# Latent-defect risk of a good die in a bad neighbourhood

A die that passes its test can still carry latent defects. Killer defects on the surrounding dies carry information about how many, because all these dies share one local defect density. This page derives the expected latent count of a good die from the killer count of its neighbours, then the probability that the die carries at least one latent defect.

## Premises and conventions

Take one die, numbered 0, and $n$ neighbours, numbered 1 to $n$, all of equal area. The positions of the neighbours relative to die 0 are fixed beforehand.

- **Killer defects.** $K_i$ is the number of killer defects on die $i$. A die is good if $K_i=0$ and fails if $K_i\ge 1$. The test recognises both cases without error.
- **Latent defects.** $M$ is the number of latent defects on die 0. They do not affect the test.
- **Shared density.** All $n+1$ dies have the same local density $\lambda$, in killer defects per die. Given $\lambda$, the counts $K_0,\dots,K_n$ are independent Poisson variables of mean $\lambda$.
- **Latent ratio.** Given $\lambda$, $M$ is a Poisson variable of mean $g\lambda$, independent of all $K_i$. The constant $g>0$ is the number of latent defects per killer defect, in the mean.
- **Clustering.** From one neighbourhood to another, $\lambda$ follows a gamma distribution of mean $L>0$ and shape $a>0$.

With the rate $\beta=a/L$, the last premise reads

$$
f(\lambda)=\frac{\beta^a}{\Gamma(a)}\,\lambda^{a-1}e^{-\beta\lambda},\qquad \lambda>0 .
$$

Its mean is $a/\beta=L$ and its variance is $a/\beta^2=L^2/a$. The relative variance is therefore $1/a$, so a small $a$ means strong clustering.

The data are $K_0=0$ and the neighbour counts $K_i=k_i$, with total

$$
k=\sum_{i=1}^{n}k_i .
$$

Here $k$ counts defects, not failing dies: a neighbour with two killer defects contributes 2.

## Step 1: likelihood of the data

Given $\lambda$, the counts are independent, so their probabilities multiply:

$$
P(\text{data}\mid\lambda)=e^{-\lambda}\prod_{i=1}^{n}\frac{\lambda^{k_i}e^{-\lambda}}{k_i!}
=\frac{\lambda^{k}\,e^{-(n+1)\lambda}}{\prod_i k_i!}.
$$

The first factor $e^{-\lambda}$ is the probability that die 0 is good. It is the reason why $n+1$, and not $n$, stands in the exponent. The individual $k_i$ enter through a factor free of $\lambda$, so all the information about $\lambda$ lies in the total $k$.

## Step 2: density after the data

Bayes' theorem multiplies the likelihood by $f(\lambda)$ and normalises. Factors without $\lambda$ cancel, which leaves

$$
f(\lambda\mid\text{data})\propto\lambda^{a+k-1}e^{-B\lambda},\qquad B=\beta+n+1 .
$$

For $s>0$ and $B>0$, the substitution $t=B\lambda$ gives

$$
\int_0^\infty\lambda^{s-1}e^{-B\lambda}\,d\lambda
=\frac{1}{B^{s}}\int_0^\infty t^{s-1}e^{-t}\,dt=\frac{\Gamma(s)}{B^{s}} .
$$

With $s=a+k$ this fixes the normalisation:

$$
f(\lambda\mid\text{data})=\frac{B^{a+k}}{\Gamma(a+k)}\,\lambda^{a+k-1}e^{-B\lambda}.
$$

The density is again gamma distributed. The shape has grown from $a$ to $a+k$, and the rate from $\beta$ to $\beta+n+1$.

**Choosing a die because its neighbourhood is bad.** Suppose the die was picked with a probability that depends on the counts $K_0,\dots,K_n$ alone. For the given data this probability is a constant. It multiplies the likelihood for every $\lambda$ alike and cancels in the normalisation, so the result stands unchanged.

## Step 3: expected latent count

The same integral with $s=a+k+1$, together with $\Gamma(s+1)=s\,\Gamma(s)$, gives the mean density:

$$
E[\lambda\mid\text{data}]
=\frac{B^{a+k}}{\Gamma(a+k)}\,\frac{\Gamma(a+k+1)}{B^{a+k+1}}
=\frac{a+k}{B}.
$$

Given $\lambda$, the latent count is independent of the killer counts and has mean $g\lambda$. Averaging over $\lambda$ yields

$$
E[M\mid\text{data}]=g\,E[\lambda\mid\text{data}]=\frac{g\,(a+k)}{a/L+n+1}.
$$

Multiplying numerator and denominator by $L$ gives the result:

$$
\boxed{\,E[M\mid K_0=0,\,k]=\frac{g\,L\,(a+k)}{a+(n+1)L}\,}
$$

For fixed $g$, $L$, $a$ and $n$ it is linear in $k$. Each further killer defect among the neighbours adds $gL/[a+(n+1)L]$ to the expected latent count.

## Reading the result

**As a weighted mean.** Put $w=a/[a+(n+1)L]$, so that $1-w=(n+1)L/[a+(n+1)L]$. Then

$$
E[M\mid K_0=0,\,k]=g\left[w\,L+(1-w)\,\frac{k}{n+1}\right].
$$

The first term holds the mean density $L$ of all neighbourhoods. The second holds the density observed here: $k$ defects on $n+1$ dies, one of which is the good die with zero defects. For $a\to\infty$ at fixed $L$, $n$ and $k$, the weight $w$ tends to 1 and the expected count tends to $gL$. Without clustering, the neighbours carry no information.

**Against the average good die.** If the neighbours are not inspected, the data reduce to $K_0=0$. Setting $n=0$ and $k=0$ gives

$$
E[M\mid K_0=0]=\frac{g\,L\,a}{a+L}.
$$

The neighbourhood raises the expectation above this value if

$$
\frac{a+k}{a+(n+1)L}>\frac{a}{a+L}.
$$

Cross-multiplication gives $(a+k)(a+L)>a^2+a(n+1)L$. Subtracting $a(a+L)$ from both sides leaves $k(a+L)>anL$, hence

$$
k>\frac{n\,a\,L}{a+L}.
$$

The right side is the mean neighbour count around a good die, since $E[\lambda\mid K_0=0]=aL/(a+L)$ and there are $n$ neighbours. The ratio of the two expectations,

$$
\rho=\frac{(a+k)(a+L)}{a\,[a+(n+1)L]},
$$

does not contain $g$. The ranking of good dies by expected latent count therefore needs no knowledge of the latent ratio.

## From expected count to risk

Let the risk $r_k$ be the probability that the good die carries at least one latent defect. Given $\lambda$, the probability of none is $e^{-g\lambda}$. Averaging it over the density of Step 2 replaces $B$ by $B+g$ in the integral:

$$
P(M=0\mid\text{data})
=\frac{B^{a+k}}{\Gamma(a+k)}\,\frac{\Gamma(a+k)}{(B+g)^{a+k}}
=\left(1+\frac{g}{B}\right)^{-(a+k)} .
$$

Since $g/B=gL/[a+(n+1)L]$,

$$
r_k=1-\left(1+\frac{gL}{a+(n+1)L}\right)^{-(a+k)} .
$$

The risk rises with $k$, but not linearly: each increment $r_{k+1}-r_k$ is smaller than the one before by the factor $(1+g/B)^{-1}$. The risk also lies below the expected count, because $1-e^{-x}<x$ for $x>0$.

A screening rule follows. Suppose a good die is kept if $r_k\le r^*$, with $0<r^*<1$. Taking logarithms gives

$$
k\le\frac{-\ln(1-r^*)}{\ln(1+g/B)}-a .
$$

The largest integer that satisfies this is the highest neighbour count at which a good die is kept. If the right side is negative, no good die meets the limit.

## If only failing neighbours are counted

Suppose the record says that $b$ neighbours failed, but not how many killer defects each one has. A neighbour fails with probability $1-e^{-\lambda}$, so up to a factor free of $\lambda$ the likelihood is

$$
e^{-(n+1-b)\lambda}\left(1-e^{-\lambda}\right)^b
=\sum_{j=0}^{b}(-1)^j\binom{b}{j}e^{-(n+1-b+j)\lambda}.
$$

Define

$$
S_p=\sum_{j=0}^{b}(-1)^j\binom{b}{j}\,(\beta+n+1-b+j)^{-p}.
$$

Multiplying by $f(\lambda)$ and integrating term by term gives a normalisation proportional to $\Gamma(a)S_a$. With one more factor $\lambda$ the integral is proportional to $\Gamma(a+1)S_{a+1}$. Their ratio gives

$$
E[M\mid K_0=0,\,b]=g\,a\,\frac{S_{a+1}}{S_a}.
$$

This expression, and not the boxed one with $b$ in place of $k$, belongs to a pass/fail map.

## Illustration: SiC diode dies around an epitaxial defect cluster

Consider a model wafer of SiC diode dies. Its assumed parameters are a mean of $L=$ 0.3 killer defects per die, a clustering parameter $a=$ 0.8 and a latent ratio $g=$ 0.05. A good die lies beside an epitaxial defect cluster. Its $n=$ 8 neighbours carry $k=$ 6 killer defects in total, spread over 4 failing dies: two dies have two defects each, and two have one each.

The denominator is $a+(n+1)L=$ 3.50, and the boxed formula and the formula for $r_k$ give the following values.

| Good die | Expected latent defects | Risk of at least one |
|---|---|---|
| neighbours free of killer defects, $k=0$ | 0.00343 | 0.00342 |
| neighbours not inspected | 0.0109 | 0.0108 |
| beside the cluster, $k=$ 6 | 0.0291 | 0.0287 |

The middle row uses $n=0$ and $k=0$ in both formulas. The die beside the cluster has 2.67 times the expected latent count of the average good die. The neighbour count at which the two expectations are equal is 1.75, and the observed count lies above it.

The plot below shows the three expected latent counts against the clustering parameter $a$, with $L=$ 0.3, $g=$ 0.05 and $n=$ 8 held fixed. At small $a$, where clustering is strong, the killer count of the neighbours separates the good dies widely. As $a$ grows, the three curves approach the common value $gL$, and inspecting the neighbours makes ever less difference.

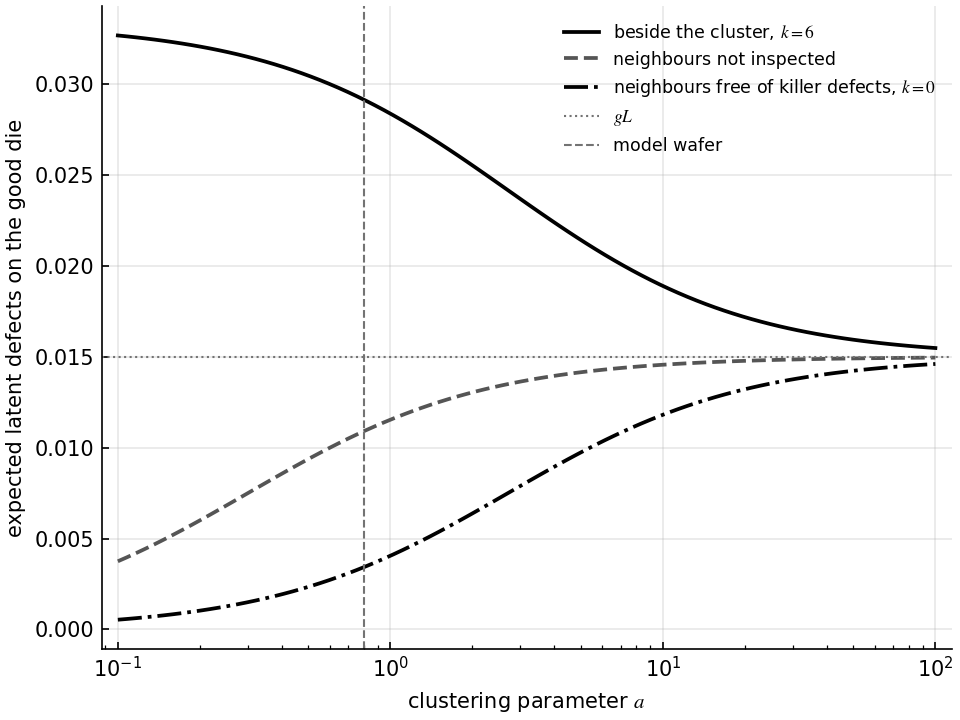

For a risk limit of $r^*=$ 0.02, the screening rule keeps good dies with at most 3 killer defects among their neighbours. The die beside the cluster is therefore screened out, although it passed its test.

If the record held nothing but the 4 failing neighbours, the expected latent count would be 0.0254. This is less than the value from the full defect count, so here the defects that share a die add to the estimate.

These values belong to the model wafer with its assumed parameters.